**Circular transfer-length formula with a different sheet resistance under the metal**

A Ni/Au disc of radius r₁ sits on a p-GaN layer. A second Ni/Au contact surrounds it, starting at radius r₂ and extending outward without limit. The model has three electrical parameters:

- R_sh, the sheet resistance of the bare p-GaN in the gap r₁ < r < r₂
- R_sk, the sheet resistance of the p-GaN under either metal
- ρ_c, the specific contact resistance between metal and layer, in Ω cm²

The transfer length is L_T = √(ρ_c/R_sk). The resistance between the two metals is

R = (R_sh/2π) ln(r₂/r₁) + (R_sk L_T/2π) [ I₀(a₁)/(r₁ I₁(a₁)) + K₀(a₂)/(r₂ K₁(a₂)) ]  (1)

with a₁ = r₁/L_T and a₂ = r₂/L_T. I₀, I₁, K₀ and K₁ are modified Bessel functions. The three terms belong to the gap, the inner contact and the outer contact.

**Conventions**

The total current i_t enters through the disc and leaves through the outer metal. The current i(r) is the total sheet current crossing the circle of radius r, positive outward. The disc is at potential V₁ and the outer metal at V₂, so R = (V₁ − V₂)/i_t. A prime means d/dr.

Four Bessel relations are used:

dI₀/dx = I₁, d(x I₁)/dx = x I₀, dK₀/dx = −K₁, d(x K₁)/dx = −x K₀  (2)

**Route 1: solve for the potential**

*Step 1. Under the disc.* Let φ(r) be the potential in the layer and u = V₁ − φ the voltage across the contact interface. Ohm's law in the sheet reads

i = −(2πr/R_sk) φ′ = (2πr/R_sk) u′.

A ring of width dr has area 2πr dr and receives current density u/ρ_c from the metal. Current conservation therefore gives

i′ = 2πr u/ρ_c.

Eliminating i yields

(1/r)(r u′)′ = u/L_T².  (3)

The general solution is a combination of I₀(r/L_T) and K₀(r/L_T). No current crosses a circle of vanishing radius, so i(0) = 0. The K₀ part would carry a current proportional to r K₁(r/L_T), which tends to the nonzero value L_T at the centre. Its coefficient is therefore zero, and u = A I₀(r/L_T).

At the disc edge the sheet carries the full current:

i_t = (2πr₁/R_sk)(A/L_T) I₁(a₁).

Solving for A gives the interface voltage at the edge:

V₁ − φ(r₁) = i_t R_sk L_T I₀(a₁)/(2πr₁ I₁(a₁)).  (4)

*Step 2. In the gap.* No current enters or leaves the layer here, so i = i_t. Ohm's law gives φ′ = −R_sh i_t/(2πr), and integration gives

φ(r₁) − φ(r₂) = i_t (R_sh/2π) ln(r₂/r₁).  (5)

*Step 3. Under the outer metal.* Current now passes from the layer into the metal. With u = φ − V₂,

i = −(2πr/R_sk) u′ and i′ = −2πr u/ρ_c.

Both signs have changed, so equation (3) holds again. The sheet current must vanish far out, which removes the growing function I₀. Hence u = B K₀(r/L_T). At r₂,

i_t = (2πr₂/R_sk)(B/L_T) K₁(a₂),

and therefore

φ(r₂) − V₂ = i_t R_sk L_T K₀(a₂)/(2πr₂ K₁(a₂)).  (6)

*Step 4. Add the drops.* The layer potential is continuous at both metal edges. The sum of (4), (5) and (6) is V₁ − V₂. Division by i_t gives (1).

**Route 2: minimise the dissipated power**

This route uses no potential in the layer. It rests on Thomson's principle: in a source-free system of positive linear resistances between two equipotential terminals, consider all current distributions that conserve charge and carry a fixed total current i_t. The actual distribution has the least dissipated power, and that least power equals i_t² R.

*Step 1. Reduce to radial currents.* The power is a convex quadratic function of the current distribution. Averaging a distribution over all rotations about the centre keeps the total current and cannot raise the power. The minimum can therefore be sought among rotationally symmetric distributions. A circulating current around the centre would add power without adding to i_t, so it is set to zero. The function i(r) then describes everything.

*Step 2. Write the power under the disc.* A ring of width dr has radial resistance R_sk dr/(2πr). The vertical current density is i′/(2πr) over an area 2πr dr. Adding the two losses and using ρ_c = R_sk L_T² gives

P₁ = (R_sk L_T²/2π) ∫₀^{r₁} [ (i′)² + i²/L_T² ] (1/r) dr,  (7)

with i(0) = 0 and i(r₁) = i_t.

*Step 3. Complete the square.* For any smooth function f(r), expansion of the right-hand side proves

(i′)²/r + (f′ + r f²) i² = (f i²)′ + (i′ − r f i)²/r.  (8)

The left side becomes the integrand of (7) if

f′ + r f² = 1/(L_T² r).  (9)

Put f = y′/(r y). The terms in (y′)² cancel, leaving the linear condition

(y′/r)′ = y/(L_T² r).  (10)

Take y = r I₁(r/L_T). By (2), y′/r = I₀(r/L_T)/L_T, and one more derivative gives I₁(r/L_T)/L_T² = y/(L_T² r). Condition (10) is met, and

f₁(r) = I₀(r/L_T)/(L_T r I₁(r/L_T)).

*Step 4. Check the centre.* Near r = 0, f₁ behaves as 2/r². The Cauchy–Schwarz inequality gives

i(r)² ≤ (r²/2) ∫₀^r (i′)²/s ds,

where i′ is taken at s. For finite power the integral tends to zero with r, so f₁ i² also tends to zero. Integration of (8) then gives

P₁ = (R_sk L_T²/2π) { f₁(r₁) i_t² + ∫₀^{r₁} (i′ − r f₁ i)² (1/r) dr }.  (11)

*Step 5. Read off the minimum.* The remaining integral cannot be negative. It is zero when i′/i = y′/y, which means

i(r) = i_t r I₁(r/L_T)/(r₁ I₁(a₁)).

This current satisfies both end conditions. The least power is therefore

P₁ = i_t² R_sk L_T I₀(a₁)/(2πr₁ I₁(a₁)).  (12)

*Step 6. Treat the outer metal in the same way.* The power has the form (7), integrated from r₂ to infinity, with i(r₂) = i_t and i → 0 far out. Now take y = r K₁(r/L_T). By (2), y′/r = −K₀(r/L_T)/L_T, whose derivative is K₁(r/L_T)/L_T², so (10) holds again. The corresponding function is

f₂(r) = −K₀(r/L_T)/(L_T r K₁(r/L_T)).

The product f₂ i² vanishes at infinity. The boundary term at the lower limit is −f₂(r₂) i_t², which is positive. The square vanishes for i = i_t r K₁(r/L_T)/(r₂ K₁(a₂)), leaving

P₂ = i_t² R_sk L_T K₀(a₂)/(2πr₂ K₁(a₂)).  (13)

*Step 7. Add the gap.* Charge conservation fixes i = i_t between the metals. The power there is i_t² (R_sh/2π) ln(r₂/r₁). Adding (12) and (13) and dividing by i_t² gives (1).

**What each route assumes**

Both routes share these premises:

- Each metal is an equipotential.
- The layer is thin enough to be described by one potential, or one sheet current, at each radius.
- R_sh, R_sk and ρ_c are constants, independent of current and position within their regions.
- The sheet resistance changes abruptly at the metal edges, with no additional resistance there.
- The geometry is concentric, the outer contact extends to infinity, and no current leaves the layer except through the metals.

Route 1 adds local Ohm's law and a continuous potential. It finds R from a voltage, and the conditions on i at the centre and far out select the Bessel functions.

Route 2 replaces the potential by Thomson's principle. It needs linear, positive resistances and finite power. It finds R from a power, and the completed square proves that the solution is a minimum.

Neither derivation assumes that L_T is small compared with r₁.

**Worked example**

Take r₁ = 100 µm and r₂ = 110 µm. The electrical parameters of this model contact are assumed: R_sh = 50000 Ω per square, R_sk = 80000 Ω per square and ρ_c = 0.02 Ω cm². They give L_T = 5 µm.

| Part | Resistance (Ω) |
|---|---|
| Gap | 758.5 |
| Inner contact | 653.2 |
| Outer contact | 566.0 |
| Total | 1977.6 |

**An upper bound from Route 2**

Any permitted trial current gives an upper bound on the contact resistance. Uniform injection over the disc means i = i_t r²/r₁². Inserting it in (7) gives

R_inner ≤ ρ_c/(πr₁²) + R_sk/(8π).  (14)

For the model contact the bound is 3246.8 Ω, above the inner-contact value in the table. The difference is the penalty for forcing current to enter at the centre and travel through the sheet. For r₁ ≪ L_T, the small-argument series of I₀ and I₁ gives the same two terms as the leading terms of the inner resistance.

The exact inner-contact resistance (12) is compared with the uniform-injection bound (14) as the disc radius varies, with R_sk = 80000 Ω per square and ρ_c = 0.02 Ω cm² held fixed. The two nearly coincide up to r₁ = L_T = 5 µm. For larger discs the bound levels off towards R_sk/(8π), while the exact resistance keeps falling.

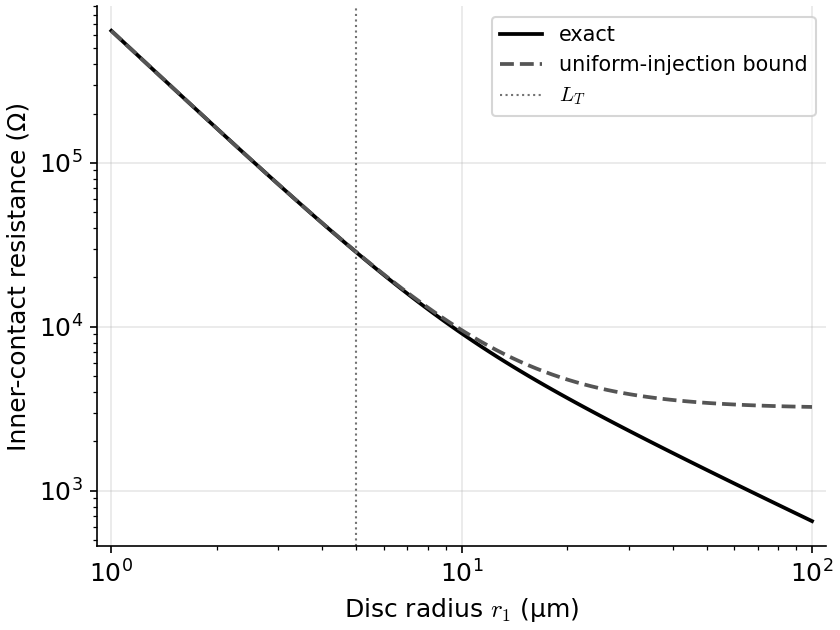

**What a large disc can reveal**

For r₁ ≫ L_T, the large-argument expansions are I₀/I₁ = 1 + 1/(2x) + … and K₀/K₁ = 1 − 1/(2x) + …. The contact part of (1) becomes

R_contact = (√(ρ_c R_sk)/2π)(1/r₁ + 1/r₂) + (ρ_c/4π)(1/r₁² − 1/r₂²) + …  (15)

The leading term contains the product ρ_c R_sk, not the two factors separately. It stays unchanged if R_sk is replaced by R_sh and ρ_c by ρ_c R_sk/R_sh.

In the example this substitute contact resistance is 0.0320 Ω cm², compared with the assumed 0.02 Ω cm². Formula (1) then gives a total of 1981.0 Ω, which differs from the table's total by 0.17 %. A resistance reading that cannot resolve this difference cannot distinguish the two parameter pairs in this geometry. Setting R_sk equal to R_sh without separate evidence therefore transfers the error in sheet resistance to ρ_c.